Toughness from a scratch: margin comments on Kc = FT/√(2pA)

1. Beside the symbols: what p and A are

A rigid probe moves slowly along x through a flat solid, with its lowest point at depth d. FT is the magnitude of the force along the motion. Project the part of the probe below the original surface onto the plane normal to x. The area of this projection is the frontal area A. The length of its outline below the surface is the wetted perimeter p; the top edge, which lies in the free surface, is not counted. The solid is isotropic, with Young's modulus E, Poisson's ratio ν and a constant fracture energy Gc per unit crack area, the two faces counted as one.

The uniaxial model has four premises.

(a) A crack of length ℓ runs ahead of the probe, on the surface made by translating the outline along x. It separates a prismatic chip of section A from the solid, and its faces carry no traction.

(b) The whole of FT enters the chip as a uniform uniaxial compression of magnitude σ = FT/A, and the chip stays straight.

(c) The solid is linearly elastic and the strains are small.

(d) The fields at the probe and around the crack front keep their form as ℓ grows, and the normal force contributes no energy that depends on ℓ.

2. Beside the factor 2: where the work goes

By these premises the compliance seen by the probe is C = C₀ + ℓ/(EA), where C₀ collects the end regions and is independent of ℓ. At fixed force the stored energy is FT²C/2 and the potential of the load is −FT²C, so the total is Π = −FT²C/2. An advance Δℓ makes crack area pΔℓ. The energy release rate, averaged over the front, is

G = −(1/p) ∂Π/∂ℓ = FT²/(2pAE).  (1)

At a fixed probe displacement w the stored energy is w²/(2C), and its derivative gives the same G. Set G = Gc and define Kc = √(EGc). Then

Kc = FT/√(2pA).  (2)

The crack length has dropped out, so FT is constant while the crack grows at fixed depth. This is the force to put in (2).

During the advance Δℓ the probe moves by εΔℓ, where ε = σ/E is the compressive strain. By (1) its work per unit crack length is FTε = 2pGc. Half is stored in the newly freed piece of chip and half makes the crack, which is the origin of the 2.

3. Beside Kc: which modulus is meant

If the chip is prevented from straining across the width of the scratch, it carries a lateral stress νσ, and E in (1) becomes E′ = E/(1 − ν²). With the plane-strain definition Kc = √(E′Gc) the modulus cancels again and (2) is unchanged. Combining a uniaxial chip with the plane-strain definition instead multiplies the right side of (2) by 1/√(1 − ν²) ≈ 1 + ν²/2. Below, the chip is uniaxial and Kc = √(EGc).

The balance supplies a single number, G, and does not divide it into opening and sliding parts. Identifying Kc with the opening-mode toughness adds the premise that Gc is independent of their mixture.

4. Beside "sharp cone": the power 3/2

Let θ be the half-angle between the axis and the flank. The projection is a triangle of height d and half-width d tan θ, so p = 2d/cos θ and A = d² tan θ. Call the force that (2) gives for this shape F₀:

F₀ = 2Kc d^(3/2) √(sin θ)/cos θ.  (3)

The chip stress is

σ = F₀/A = 2Kc/√(d sin θ).  (4)

It falls as the scratch deepens. Any stress S therefore defines a depth at which the chip stress equals S:

D(S) = 4Kc²/(S² sin θ).  (5)

For numbers, take a model glass standing for a fused-silica wafer, with the assumed values E = 70 GPa, Gc = 7 J/m² and ν = 0.2. All numerical results below belong to this model. Its toughness is Kc = 0.700 MPa·m^(1/2), and the mixed convention of comment 3 would raise the reading by 2.1 %. A cone with θ = 60° at d = 10 µm has p = 40 µm and A = 173 µm². It needs F₀ = 82.4 mN, at a chip stress of 476 MPa.

5. Beside "scaling": what dimensions decide

Admit the quantities that later comments introduce: a tip radius R, a flow stress σ₀ with a hardening exponent N, an offset e of the line of force and a drag stress τ. All dimensions are built from force and length, and Kc has the dimension force/length^(3/2). Buckingham's theorem gives

FT/(Kc d^(3/2)) = Φ(θ, ν, N, R/d, e/d, Kc/(E√d), Kc/(σ₀√d), τ√d/Kc).

For a sharp, centrally loaded elastic cone without drag, Φ could still depend on Kc/(E√d). Dimensions alone thus do not fix the power 3/2. Linearity does the rest: G in (1) is proportional to FT²/E, so E is absorbed into Kc. The discarded group survives as a condition of validity. By (4) and (5) the strain is ε = √(d_E/d) with d_E = D(E), and premise (c) requires d ≫ d_E. In the model d_E = 0.462 nm.

Two measures will describe departures from (3). The apparent toughness K_app = Kc FT/F₀ is what one obtains by reading a force with the sharp-cone formula. The local exponent is

n = ∂ ln FT/∂ ln d = 3/2 + ∂ ln K_app/∂ ln d.  (6)

6. Beside θ: needle and blunt cone

For small θ, in radians, √(sin θ) ≈ √θ (1 − θ²/12) and 1/cos θ ≈ 1 + θ²/2, so

F₀ ≈ 2Kc d^(3/2) √θ (1 + 5θ²/12).

The perimeter tends to 2d while the area vanishes. The force goes to zero, but the stress (4) grows as 1/√θ, so at fixed depth premise (c) bounds θ from below.

For a blunt cone put β = π/2 − θ. The angular factor in (3) is √(cos β)/sin β, and

F₀ ≈ (2Kc d^(3/2)/β)(1 − β²/12).

To leading order the groove has width 2d/β, and the force per unit width is Kc√d, independent of the angle.

The sensitivity to the angle is

∂ ln F₀/∂θ = (1/2) cot θ + tan θ.

The first term governs the needle and the second the blunt cone. They are equal at tan θ = 1/√2, or θ = 35.3°, which marks the crossover. Their product is constant, so their sum is least there, with the value √2 per radian. At θ = 60° an error in the half-angle shifts the inferred toughness by 3.5 % per degree.

7. Beside "sharp": a tip of radius R

Round the cone with a spherical cap that meets the flank tangentially. The junction lies at the height d_t = R(1 − sin θ) above the lowest point. For d ≤ d_t the projection is a circular segment. With cos φ = 1 − d/R,

p = 2Rφ,  A = R²(φ − sin φ cos φ).  (7)

For d ≪ R these expand to

p ≈ 2√(2Rd) [1 + d/(12R)],  A ≈ (4/3) d √(2Rd) [1 − 3d/(20R)].

Their product gives 2pA ≈ (32/3)Rd² [1 − d/(15R)], and (2) becomes

FT ≈ Kc d √(32R/3) [1 − d/(30R)].  (8)

A shallow scratch that is entirely controlled by fracture thus has n near 1.

For d ≥ d_t, extend the flanks to their virtual apex, a distance δ = R(1/sin θ − 1) below the tip. Rounding replaces two straight pieces, each of length R cot θ, by an arc of length 2Rβ. It also replaces a kite of area R² cot θ by a sector of area R²β. With g = cot θ − β,

p = 2(d + δ)/cos θ − 2Rg,  A = (d + δ)² tan θ − R²g.  (9)

To first order in 1/d, the relative excess over the sharp cone is (δ − Rg cos θ)/d for p and 2δ/d for A. The force takes half their sum:

K_app/Kc ≈ 1 + cR/d,  c = [3(1/sin θ − 1) − g cos θ]/2.  (10)

By (6), n ≈ 3/2 − cR/d. The coefficient c tends to 1/θ for a needle and to 3β²/4 for a blunt cone.

The leading term of (8) meets the line (3) at

d_R = 8R cos²θ/(3 sin θ),

and on the shallow side K_app/Kc ≈ √(d_R/d). The ratio d_R/d_t = 8(1 + sin θ)/(3 sin θ) exceeds 16/3 for every cone. The crossover of the force law therefore lies several times deeper than the point at which the flank first touches.

For R = 2 µm and θ = 60°, d_t = 0.268 µm, d_R = 1.54 µm and c = 0.219. The correction in (10) falls to 5 % at d = 8.7 µm. This bias is geometric, and using (7) or (9) in (2) removes it.

8. Beside "fracture-dominated": a chip that yields

The stress (4) grows without bound as d decreases. Keep the strains small and Gc constant, but let the chip follow, on monotonic loading,

ε = (σ/E)[1 + (σ/σ₀)^(N−1)],  N > 1.

Each newly freed piece absorbs the work W = ∫σ dε per unit volume, stored or dissipated. The balance of comment 2 becomes FTε = AW + pGc. Integration by parts turns σε − W into ∫ε dσ, so

σ²/(2E) + σ^(N+1)/[(N + 1)Eσ₀^(N−1)] = pGc/A.

Introduce s = σ/σ₀, the material length L = (Kc/σ₀)² and u = 2pL/A. Then

s² + 2s^(N+1)/(N + 1) = u.  (11)

The left side increases with s, so there is one positive root. The parameter u compares L with the geometric length A/(2p). For a sharp cone u = d_y/d, with d_y = D(σ₀) = 4L/sin θ. On a shallow cap A/(2p) ≈ d/3, so u ≈ 3L/d, independent of R.

For u ≪ 1 the first term of (11) leads, and s ≈ √u reproduces (2). Putting this value in the second term gives, for the sharp cone,

K_app/Kc ≈ 1 − (d_y/d)^((N−1)/2)/(N + 1).  (12)

Yielding lowers the reading: a softer chip lets the probe move farther per unit of crack advance, and a smaller force supplies Gc.

For u ≫ 1 the second term leads, and the root is near s₁ = [(N + 1)u/2]^(1/(N+1)). One iteration gives

s ≈ s₁[1 − s₁^(1−N)/2].

This regime requires that the strain (σ₀/E)(s + s^N) remain small. Since FT = sσ₀A, the sharp cone has n → 2 − 1/(N + 1). 

The asymptotes √u and s₁ cross at u = [(N + 1)/2]^(2/(N−1)), which is 2 for N = 3 and tends to 1 for large N. "Fracture-dominated" thus means u ≪ 1. For N = 3, equation (11) is a quadratic in s², with the root

s = √(√(1 + 2u) − 1),  (13)

and (12) reads K_app/Kc ≈ 1 − d_y/(4d).

Assume N = 3 and σ₀ = 4 GPa for the model glass. Then L = 30.6 nm and d_y = 141 nm. For a sharp cone the asymptotes cross at d_y/2 = 70.7 nm. The strain there is already 14 % and grows as d decreases, so the regime u ≫ 1 lies outside the small-strain range for this glass. At d = d_y the cone reads K_app/Kc = 0.856.

9. Beside "uniform": a force off the centroid

Return to the sharp elastic cone, and let the line of force lie a distance e above or below the centroid of the triangle. Treat the chip as a linear beam, free to bend, whose deflection is small compared with e. With z measured up from the apex, the width is 2z tan θ, the centroid is at z = 2d/3 and the second moment of area about it is I = Ad²/18. The compressive stress is FT/A + FTe(z − 2d/3)/I, with e positive upward.

The cross term in the square of this stress integrates to zero. The energy per unit length is therefore (FT²/2E)(1/A + e²/I), and repeating the step to (1) gives

K_app/Kc = 1/√(1 + 18e²/d²).  (14)

For a small offset this is 1 − 9e²/d², with no linear term. Bending and compression store equal energies at |e| = d/√18. A force at the level of the surface, e = d/3, gives 1/√3, and one at the apex, e = −2d/3, gives 1/3. If e/d is the same at all depths, the factor is constant and n stays at 3/2. A measured n = 3/2 therefore does not confirm premise (b).

10. Beside FT: force that bypasses the chip

Take e = 0 again, and suppose that the probe also feels a drag τA that does not load the chip, with τ constant. For the sharp elastic cone FT = F₀ + τA, and (4) gives

K_app/Kc = 1 + √(d/d_f),  d_f = D(τ).  (15)

For d ≪ d_f the leading correction grows as √d. For d ≫ d_f the same relation is better written FT = τA[1 + √(d_f/d)], with fracture as the correction. The exponent rises from 3/2 to 2 and equals 7/4 at the crossover d = d_f. An assumed τ = 20 MPa gives d_f = 5.66 mm.

Yielding bounds the range of (3) from below and drag bounds it from above. The ratio of the two bounds, d_f/d_y = (σ₀/τ)², is independent of toughness and angle.

11. Beside a measured slope of 3/2: the corrections together

Combine rounding, yielding with N = 3 and drag, for a centred force:

FT = A(sσ₀ + τ),  (16)

with p and A from (7) or (9) and s from (13). For the model glass and the rounded cone above, this gives:

d (µm) | FT (mN) | K_app/Kc | n
0.1 | 0.280 | 3.40 | 1.10
1 | 3.64 | 1.40 | 1.25
3 | 15.7 | 1.16 | 1.40
10 | 89.4 | 1.08 | 1.48
100 | 2960 | 1.14 | 1.55

The first row lies on the cap and the others on the flank. On the flank, where each correction is small, (10), (12) and (15) add:

K_app/Kc ≈ 1 + b/d + √(d/d_f),  b = cR − d_y/4.  (17)

Rounding and yielding enter at the same order with opposite signs. Here b = 0.402 µm is positive, so the reading has a minimum. Setting the derivative of (17) to zero makes the drag term twice the term b/d, and gives

d* = (2b)^(2/3) d_f^(1/3),  K_app/Kc − 1 ≈ 3b/d* = 3[b/(4d_f)]^(1/3).  (18)

For the model, d* = 15.4 µm and the excess is 7.8 %. Minimising the reading from (16) numerically gives 15.7 µm and 8.0 %.

A broad minimum, which stays above the true toughness, forms where the falling bias from rounding gives way to the rising bias from drag. The plot shows K_app/Kc against depth on the flank, from (16) and for each effect alone, with R = 2 µm, θ = 60°, N = 3, σ₀ = 4 GPa and τ = 20 MPa. Yielding lowers the reading only slightly, at the shallow end, and the sum (17) follows the full result closely over the whole range shown.

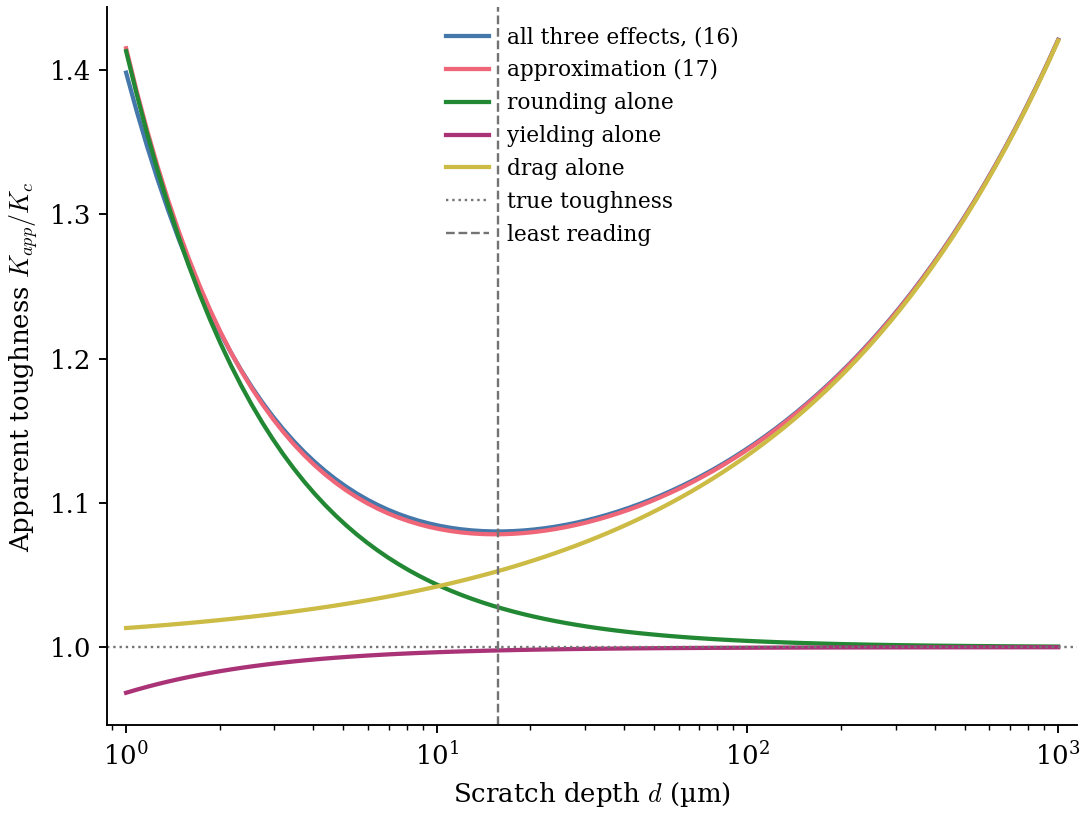

By (6), n equals 3/2 at this minimum. The force follows the ideal power most closely at a depth where the toughness read from it is still too high. By (18), bringing the least excess below a fraction η requires d_f > 27b/(4η³). For η = 5 % and the present tip, that means τ < 10 MPa.

When the tip shape, σ₀ and τ are known, the three biases can be removed together. Form the chip stress σ = FT/A − τ and solve (11), with N = 3, for the toughness:

Kc = σ √(A/(2p)) √(1 + σ²/(2σ₀²)).

For τ → 0 and σ/σ₀ → 0 this returns to Kc = FT/√(2pA).